# Stored charge and modulated resistance of the i-layer

## Premises and conventions

The intrinsic layer of a forward-biased p-i-n diode has thickness $w$ and cross-section $A$. The coordinate $x$ runs from the p⁺ side at $x=-w/2$ to the n⁺ side at $x=+w/2$, and all quantities depend on $x$ alone. Current is positive in the direction of increasing $x$, $I$ is the terminal current and $J=I/A$ is its density. The elementary charge $q$ is positive. The derivation rests on these premises.

1. The net doping of the layer is zero, and the layer is neutral from end to end, so that the electron and hole densities share one value, $n=p$. This density is so far above its equilibrium value that the latter is dropped.
2. Electrons and holes recombine at the rate $p/\tau$ per unit volume, with a lifetime $\tau$ that depends on neither position nor density.
3. The end regions inject one carrier type each. At $x=-w/2$ the electron current vanishes and holes carry all of $J$. At $x=+w/2$ the hole current vanishes and electrons carry all of $J$.
4. The mobilities $\mu_n$ and $\mu_p$ are constant, and the diffusion coefficients obey the Einstein relation for Boltzmann statistics, $D_{n,p}=\mu_{n,p}V_T$ with $V_T=k_BT/q$.
5. Displacement current is left out, so the sum of electron and hole currents equals $J$ at every $x$.

The resistance and voltages below belong to the i-layer alone. The junctions at its ends, the doped regions and the metal contacts are not part of them.

## Stored charge

Conservation of holes reads

$$q\frac{\partial p}{\partial t}=-\frac{\partial J_p}{\partial x}-\frac{qp}{\tau}.$$

Let $Q=qA\int p\,dx$ be the hole charge in the layer. By neutrality the electrons hold the charge $-Q$. Integrating the conservation law over the layer and multiplying by $A$ gives

$$\frac{dQ}{dt}=A\left[J_p(-w/2)-J_p(w/2)\right]-\frac{Q}{\tau}.$$

By premise 3 the first hole current is $J$ and the second is zero. Hence

$$\frac{dQ}{dt}=I-\frac{Q}{\tau}. \tag{1}$$

In the steady state the left side vanishes, and

$$Q=I\tau,\qquad \bar p=\frac{Q}{qAw}=\frac{J\tau}{qw}, \tag{2}$$

where $\bar p$ is the mean density. No assumption about the shape of $p(x)$ has entered. The current fixes the total charge, while transport inside the layer decides how that charge is distributed.

Equation (1) also states how the charge responds to a microwave current. Let the terminal current be $I[1+m\cos\omega t]$ with $0\le m\le1$. After the transient $e^{-t/\tau}$ has decayed, the solution is

$$Q(t)=I\tau\left[1+m\,\frac{\cos\omega t+\omega\tau\sin\omega t}{1+\omega^2\tau^2}\right], \tag{3}$$

as substitution into (1) confirms. The numerator is a sinusoid of amplitude $\sqrt{1+\omega^2\tau^2}$. The relative swing of the stored charge is therefore $m/\sqrt{1+\omega^2\tau^2}$. For $\omega\tau\gg1$ the bias current sets the total charge, and the microwave current changes it little. Equation (3) concerns the total charge and makes no statement about local changes of density.

## Resistance at a given profile

The two carrier currents are

$$J_n=q\mu_n pE+q\mu_nV_T\frac{dp}{dx},\qquad J_p=q\mu_p pE-q\mu_pV_T\frac{dp}{dx}. \tag{4}$$

Their sum is

$$J=q(\mu_n+\mu_p)pE+qV_T(\mu_n-\mu_p)\frac{dp}{dx}. \tag{5}$$

The modulated resistance $R$ is defined as the ratio of a small voltage increment to a small current increment at a fixed density profile. The diffusion term in (5) then stays unchanged, and the increments obey $\delta J=q(\mu_n+\mu_p)p\,\delta E$. Since $\delta J$ is the same at every $x$, integrating $\delta E$ across the layer gives

$$R=\frac{1}{qA(\mu_n+\mu_p)}\int_{-w/2}^{w/2}\frac{dx}{p(x)}. \tag{6}$$

For a flat profile $p=\bar p$ the integral is $w/\bar p$. Inserting (2),

$$R_0=\frac{w}{qA(\mu_n+\mu_p)\bar p}=\frac{w^2}{(\mu_n+\mu_p)Q}=\frac{w^2}{(\mu_n+\mu_p)I\tau}. \tag{7}$$

The area has cancelled. At fixed current a larger cross-section spreads the same charge over a larger volume, so the conductivity falls as $1/A$ while the geometric factor $A/w$ of the conductance rises as $A$. Multiplying (7) by the current gives the ohmic drop

$$V_0=IR_0=\frac{w^2}{(\mu_n+\mu_p)\tau}, \tag{8}$$

from which the current has cancelled too. Twice the current stores twice the charge and halves the resistance.

The flat profile gives the smallest resistance that a given charge can provide. The Cauchy–Schwarz inequality, applied to $\sqrt p$ and $1/\sqrt p$, states

$$w^2=\left(\int\sqrt p\,\frac{1}{\sqrt p}\,dx\right)^2\le\int p\,dx\int\frac{dx}{p}.$$

With $\int p\,dx=w\bar p$ this becomes $\int dx/p\ge w/\bar p$. Therefore $R=FR_0$ with a form factor $F\ge1$, and $F$ follows once the profile is known.

## The density profile

The field is eliminated from (4) by forming the combination

$$\mu_nJ_p-\mu_pJ_n=-2q\mu_n\mu_pV_T\frac{dp}{dx}. \tag{9}$$

In the steady state $dJ_p/dx=-qp/\tau$. Because $J_n+J_p$ is constant, $dJ_n/dx=+qp/\tau$. Differentiating (9) then yields

$$\frac{d^2p}{dx^2}=\frac{p}{L^2},\qquad L^2=D_a\tau,\qquad D_a=\frac{2\mu_n\mu_pV_T}{\mu_n+\mu_p}. \tag{10}$$

Here $D_a$ is the ambipolar diffusion coefficient and $L$ the ambipolar diffusion length. Premise 3 inserted into (9) supplies the slopes at the two ends:

$$\left.\frac{dp}{dx}\right|_{-w/2}=-\frac{J}{2q\mu_pV_T},\qquad\left.\frac{dp}{dx}\right|_{w/2}=\frac{J}{2q\mu_nV_T}. \tag{11}$$

Define the dimensionless quantities

$$y=\frac{x}{L},\qquad a=\frac{w}{2L},\qquad B=\frac{\mu_n-\mu_p}{\mu_n+\mu_p}.$$

Since both mobilities are positive, $|B|<1$. The general solution of (10) is $p=C_1\cosh y+C_2\sinh y$, with slope $(C_1\sinh y+C_2\cosh y)/L$. Subtracting and adding the two conditions in (11) gives

$$C_1=\frac{JL}{4qV_T\sinh a}\left(\frac1{\mu_n}+\frac1{\mu_p}\right),\qquad C_2=\frac{JL}{4qV_T\cosh a}\left(\frac1{\mu_n}-\frac1{\mu_p}\right).$$

By (10), $(1/\mu_n+1/\mu_p)/V_T=2/D_a=2\tau/L^2$. The difference of the reciprocals equals $-B$ times their sum. The profile is thus

$$p(x)=\frac{J\tau}{2qL}\left[\frac{\cosh y}{\sinh a}-B\frac{\sinh y}{\cosh a}\right]. \tag{12}$$

Because $\bar p=J\tau/(2qLa)$, this can be written as $p=\bar p\,g(y)$ with

$$g(y)=a\left[\frac{\cosh y}{\sinh a}-B\frac{\sinh y}{\cosh a}\right]. \tag{13}$$

The odd term integrates to zero and the even term gives $\int_{-a}^{a}g\,dy=2a$. The mean of $g$ is therefore 1, in agreement with (2). The function $g$ contains no current, so a change of current scales the whole profile without altering its shape.

## The form factor

Inserting $p=\bar p\,g$ and $dx=L\,dy$ into (6) gives

$$R=FR_0,\qquad F=\frac1{2a}\int_{-a}^{a}\frac{dy}{g(y)}. \tag{14}$$

To evaluate the integral, the two hyperbolic functions in (13) are combined into one:

$$g(y)=a\gamma\cosh(y-y_0),\qquad\gamma=\sqrt{\frac1{\sinh^2a}-\frac{B^2}{\cosh^2a}},\qquad\tanh y_0=B\tanh a. \tag{15}$$

This follows from the addition theorem for $\cosh(y-y_0)$ by setting $\gamma\cosh y_0=1/\sinh a$ and $\gamma\sinh y_0=B/\cosh a$. The square root is real because $|B|\tanh a<1$. Also $|y_0|<a$, so the minimum of the density lies inside the layer, where $g=a\gamma>0$.

The derivative of $\arctan(\sinh u)$ is $\cosh u/(1+\sinh^2u)=1/\cosh u$. The integral in (14) is then elementary:

$$F=\frac{\arctan[\sinh(a-y_0)]+\arctan[\sinh(a+y_0)]}{2a^2\gamma}. \tag{16}$$

Since $F$ depends on $a$ and $B$ alone, the full result

$$R=\frac{F\,w^2}{(\mu_n+\mu_p)I\tau},\qquad IR=\frac{F\,w^2}{(\mu_n+\mu_p)\tau} \tag{17}$$

retains the properties found for the flat profile. At fixed current $R$ is independent of area, and $IR$ is independent of both current and area.

For a layer short compared with the diffusion length, $a\ll1$, write $g=1+\delta$. With $|y|\le a$, expansion of (13) gives

$$\delta=\frac{y^2}{2}-\frac{a^2}{6}-Bay+O(a^4).$$

Thus $\delta$ is of order $a^2$. Its mean vanishes because the mean of $g$ is 1, so the mean of $1/g$ is $1+\langle\delta^2\rangle+O(a^6)$. The averages $\langle y^2\rangle=a^2/3$ and $\langle y^4\rangle=a^4/5$ give

$$\left\langle\left(\frac{y^2}{2}-\frac{a^2}{6}\right)^2\right\rangle=\frac{a^4}{45},\qquad\langle B^2a^2y^2\rangle=\frac{B^2a^4}{3}.$$

The cross term is odd in $y$ and averages to zero. Hence

$$F=1+\left(\frac1{45}+\frac{B^2}{3}\right)a^4+O(a^6). \tag{18}$$

The flat-profile formula (7) is the leading term for small $a$, and its first correction is of fourth order in $w/(2L)$, even for unequal mobilities.

## Ohmic drop and total voltage

The ohmic drop is one part of the steady potential difference across the layer. Solving (5) for the field,

$$E=\frac{J}{q(\mu_n+\mu_p)p}-BV_T\frac1p\frac{dp}{dx}. \tag{19}$$

The integral of the first term is $IR$. The second term balances the tendency of the two carrier types to diffuse at different rates. The total potential difference, counted positive when the p⁺ side is at the higher potential, is

$$V_i=\int_{-w/2}^{w/2}E\,dx=IR+V_D,\qquad V_D=BV_T\ln\frac{p(-w/2)}{p(w/2)}. \tag{20}$$

From (13), $g(\mp a)=a\coth a\,(1\pm B\tanh^2a)$. Thus

$$V_D=BV_T\ln\frac{1+B\tanh^2a}{1-B\tanh^2a}. \tag{21}$$

This voltage is also independent of current. It vanishes for equal mobilities and is positive otherwise, because $B$ and the logarithm have the same sign.

The two parts can be compared by writing (8) in the same variables. With $w=2aL$, $L^2=D_a\tau$ and $4\mu_n\mu_p/(\mu_n+\mu_p)^2=1-B^2$,

$$V_0=\frac{4a^2D_a}{\mu_n+\mu_p}=2(1-B^2)V_Ta^2. \tag{22}$$

For small $a$, (21) gives $V_D=2B^2V_Ta^2+O(a^4)$. The sum is

$$V_i=2V_Ta^2+O(a^4)=\frac{w^2V_T}{2D_a\tau}+O(a^4). \tag{23}$$

To leading order the mobility ratio divides the voltage into a fraction $1-B^2$ that is ohmic and a fraction $B^2$ that arises from diffusion. The resistance $R$ is obtained from the ohmic part, $R=(V_i-V_D)/I$, and not from $V_i/I$ unless $B=0$.

## Consistency of neutrality

The field (19) was found with $n=p$. Gauss's law assigns to it a space charge, and neutrality is consistent if that charge is small compared with $qp$. By (22), $V_0/w=(1-B^2)aV_T/L$, so (19) becomes

$$E=\frac{V_T}{L}\,e(y),\qquad e(y)=\frac{(1-B^2)a-B\,g'(y)}{g(y)}. \tag{24}$$

Since $g'/g=\tanh(y-y_0)$ by (15),

$$e'(y)=-\frac{B}{\cosh^2(y-y_0)}-(1-B^2)\,\frac{a\tanh(y-y_0)}{g(y)}. \tag{25}$$

For a static permittivity $\varepsilon_r\varepsilon_0$, Gauss's law reads $p-n=(\varepsilon_r\varepsilon_0/q)\,dE/dx$. Define $\lambda^2=\varepsilon_r\varepsilon_0V_T/(q\bar p)$. Using $g\ge a\gamma$, $1/\cosh^2\le1$ and $|\tanh|<1$,

$$\frac{|p-n|}{p}=\frac{\lambda^2}{L^2}\frac{|e'|}{g}\le\frac{\lambda^2}{L^2}\,\frac{|B|+(1-B^2)/\gamma}{a\gamma}. \tag{26}$$

The right side falls as $1/\bar p$, so the neutral solution becomes more consistent as the injection level rises.

## Numerical illustration: a GaAs microwave p-i-n diode

The i-layer has $w=$ 3 µm, $\tau=$ 10 ns and $A=$ 10000 µm² at $T=$ 300 K. The bias current is $I=$ 10 mA. The mobilities are assumed parameters of the model, $\mu_n=$ 8000 cm²/(V s) and $\mu_p=$ 400 cm²/(V s). The static dielectric constant of GaAs is the compiled value 12.87 (listed by Rakita 2019).

**Charge.** The current density is $J=$ 100 A/cm². Equation (2) gives $Q=$ 100 pC and $\bar p=$ 2.08 × 10¹⁶ cm⁻³.

**Flat-profile resistance.** Equations (7) and (8) give $R_0=$ 0.107 Ω and $V_0=$ 1.07 mV.

**Profile.** The thermal voltage is $V_T=$ 25.9 mV. Equation (10) yields $D_a=$ 19.7 cm²/s and $L=$ 4.44 µm. Hence $a=$ 0.338 and $B=$ 0.905. Equation (16) gives a form factor that exceeds 1 by 0.34 percent, so the flat profile determines the resistance of this model to better than one percent.

**Voltages.** The results for the sloping profile are as follows.

| Quantity | Value |
|---|---|
| Modulated resistance $R$ | 0.108 Ω |
| Ohmic drop $IR$ | 1.08 mV |
| Diffusion part $V_D$ | 4.50 mV |
| Total potential difference $V_i$ | 5.58 mV |

With these mobilities the diffusion part is larger than the ohmic drop. Dividing $V_i$ by $I$ would therefore overstate $R$ by more than a factor of two. At one tenth of the bias current $R$ rises to 1.08 Ω, while each of the three voltages keeps its value.

The division of $V_i$ into $IR$ and $V_D$ in equation (20) is plotted against the thickness $w$, together with the flat-profile drop $V_0$, at fixed $\tau=$ 10 ns, $T=$ 300 K, $\mu_n=$ 8000 cm²/(V s) and $\mu_p=$ 400 cm²/(V s). The diffusion part is the larger one in thin layers, but it levels off, and the ohmic drop overtakes it in thick ones. The flat-profile formula follows the ohmic drop closely at the thickness of the example and falls well below it in thick layers.

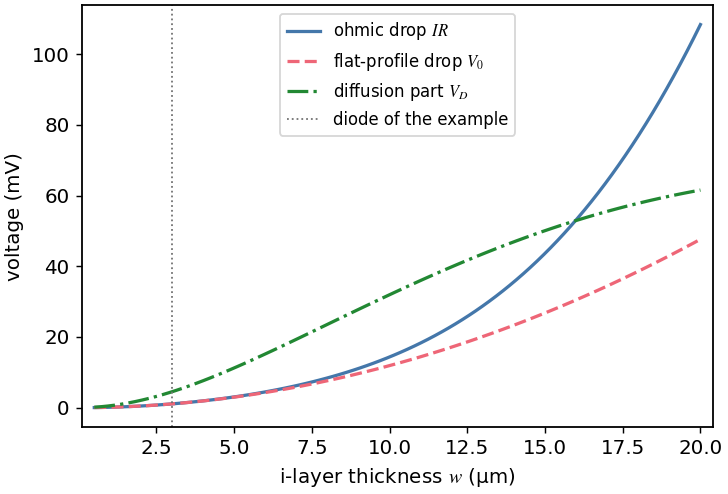

**Microwave current.** At a frequency of 10 GHz and full modulation, $m=1$, equation (3) gives a relative charge swing of 0.159 percent. The bias current thus holds the total charge nearly constant over the microwave cycle.

**Neutrality.** At the stated bias, the bound (26) on $|p-n|/p$ is 4.6 × 10⁻⁵. The space charge implied by the field is below one thousandth of the hole charge density everywhere in the layer, which is consistent with the neutrality used to find the profile.